Ageing of a pull-up and the critical read pulse

Problem. An SRAM cell of two cross-coupled inverters has node voltages x = (V₁, V₂) and stores (0, V_DD). Each of its four transistors carries the current g[(V_GS − V_t)₊ − (V_GD − V_t)₊], where (z)₊ = max(z, 0) and V_GS and V_GD are sign-reversed for the pull-ups. A conducting transistor is saturated when the second term vanishes. A read-stability test is modelled by a rectangular current pulse I into node 1, with no access current at node 2.

The assumed model parameters are V_DD = 1.0 V, V_t = 0.2 V, g = 100 µA/V, I = 50 µA and a capacitance C = 1 fF from each node to ground. Bias-temperature ageing raises the threshold magnitude of node 2's pull-up by an assumed Δ = 10 mV. Find the critical width T_c beyond which the cell flips, and its first-order shift.

Solution. Write x′ = f(x), with f = f_on during the pulse and f_off afterwards; primes denote time derivatives. The critical trajectory reaches the hold separatrix at T_c and follows it to the saddle. Since f is continuous in x and its kinks are crossed transversally, a small change δf gives δx′ = Jδx + δf, with J = ∂f/∂x along this trajectory. Define the adjoint p by p′ = −Jᵀp. Then (p·δx)′ = p·δf.

Choose p(T_c) normal to the separatrix, so that p·f_off = 0 there. Afterwards p stays normal and decays asymptotically as e^(−λt), where λ is the saddle's positive eigenvalue. The perturbed critical trajectory ends at the displaced saddle, so δx stays bounded and p·δx → 0. Lengthening the pulse by δT_c adds a jump (f_on − f_off)δT_c to δx at T_c. Integration over time therefore gives

δT_c = −[p(0)·δx(0) + ∫₀^∞ p·δf dt]/[p(T_c)·f_on(T_c)].  (1)

Here δx(0) = 0, because (0, V_DD) remains a hold equilibrium after ageing.

Fresh cell. Put y = V₁ − V₂, τ = C/g = 10 ps, b = I/g − V_t = 0.300 V and I₀ = I − 2gV_t = 10 µA. By symmetry the separatrix is y = 0. It is reached in four stages.

Stage 1. With V₂ = V_DD, τV₁′ = I/g − V₁. Node 1 reaches V_t after t₁ = τ ln[I/(gb)] = 5.11 ps.

Stage 2. V₁ obeys the same equation, while w = V_DD − V₂ obeys τw′ = V₁ − V_t − w. With θ the time in this stage divided by τ,

V₁ = V_t + b(1 − e^(−θ)),  w = b[1 − (1 + θ)e^(−θ)].

Node 1's pull-up turns on at w = V_t, after t₂ = 22.9 ps, when y = y₂ = −0.330 V.

Stage 3. All four transistors now conduct, and for the rest of the pulse

Cy′ = I + 2gy + 2g(−y − V_t)₊.  (2)

Until y = −V_t the right side equals I₀, so t₃ = C(−V_t − y₂)/I₀ = 13.0 ps.

Stage 4. All four are saturated, and y reaches zero after t₄ = (τ/2) ln(I/I₀) = 8.05 ps.

Thus T_c = t₁ + t₂ + t₃ + t₄ = 49.1 ps.

Shift. Δ cancels from the unsaturated pull-up's current. To first order, δf therefore vanishes before stage 4 and equals (0, −gΔ/C) from then on. There, with the pulse on or off, J has zero diagonal and off-diagonal elements −2/τ, so

λ = 2/τ,  p = (1, −1) exp[−λ(t − T_c)].

The denominator of (1) is I/C = 50 mV/ps. The integral is (gΔ/C) exp(λt₄)/λ = IΔ/(2I₀) = 25 mV. Hence

δT_c = −CΔ/(2I₀) = −0.500 ps.

Ageing shortens the model cell's critical width by 1.0 %. Times after the pulse supply the fraction I₀/I = 20 % of the integral.

Check. Ageing adds g·min[(y + V_t + Δ)₊, Δ] to the right side of (2) and moves the separatrix to y = −Δ/2 in the saturated region. Direct integration gives

δT_c = −CΔ/I₀ + (τ/2) ln(1 + gΔ/I₀) = −0.523 ps,

whose term linear in Δ is the adjoint result −CΔ/(2I₀).

The threshold shift Δ is varied in the plot, which compares the direct and adjoint results for δT_c at fixed C = 1 fF, g = 100 µA/V and I₀ = 10 µA. The adjoint line is tangent to the direct curve at Δ = 0, and at the assumed Δ = 10 mV the two differ by only 0.023 ps. As Δ grows towards I₀/g = 100 mV, the direct curve bends below the line, so first order underestimates the loss of critical width.

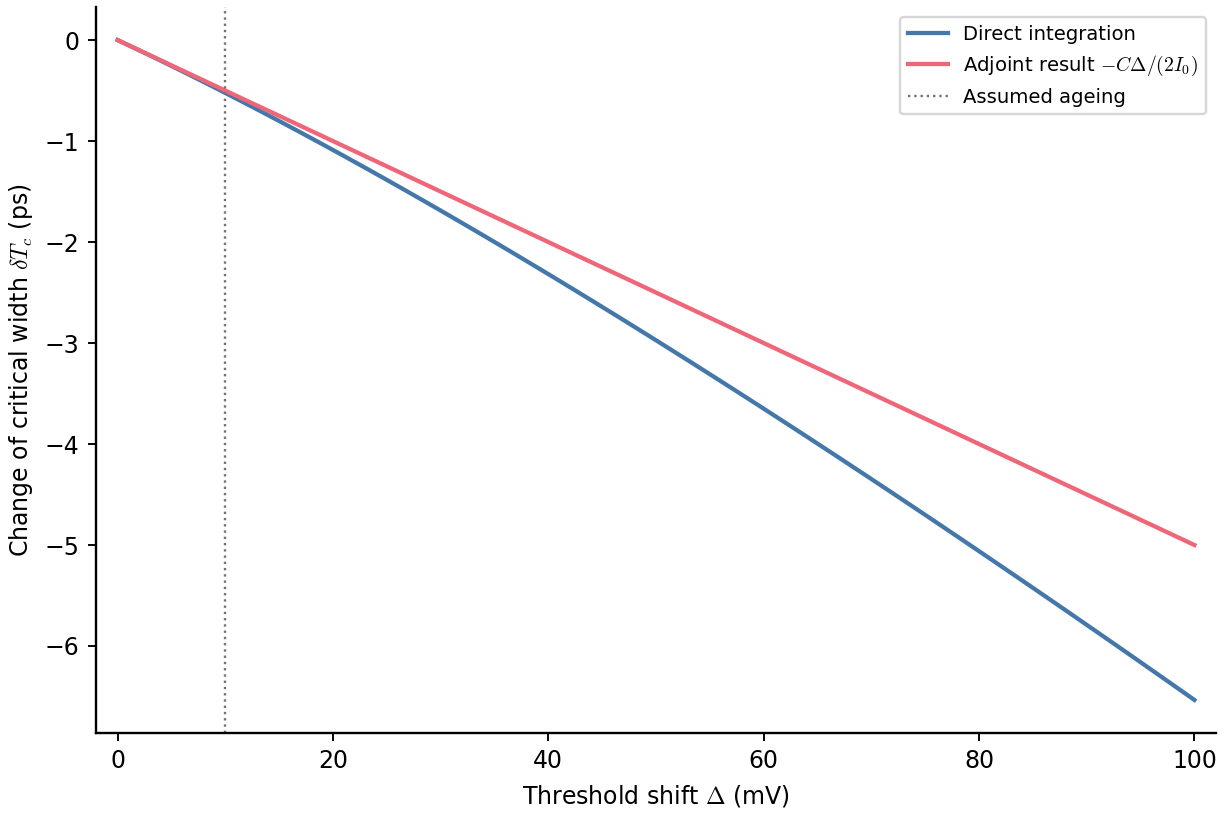

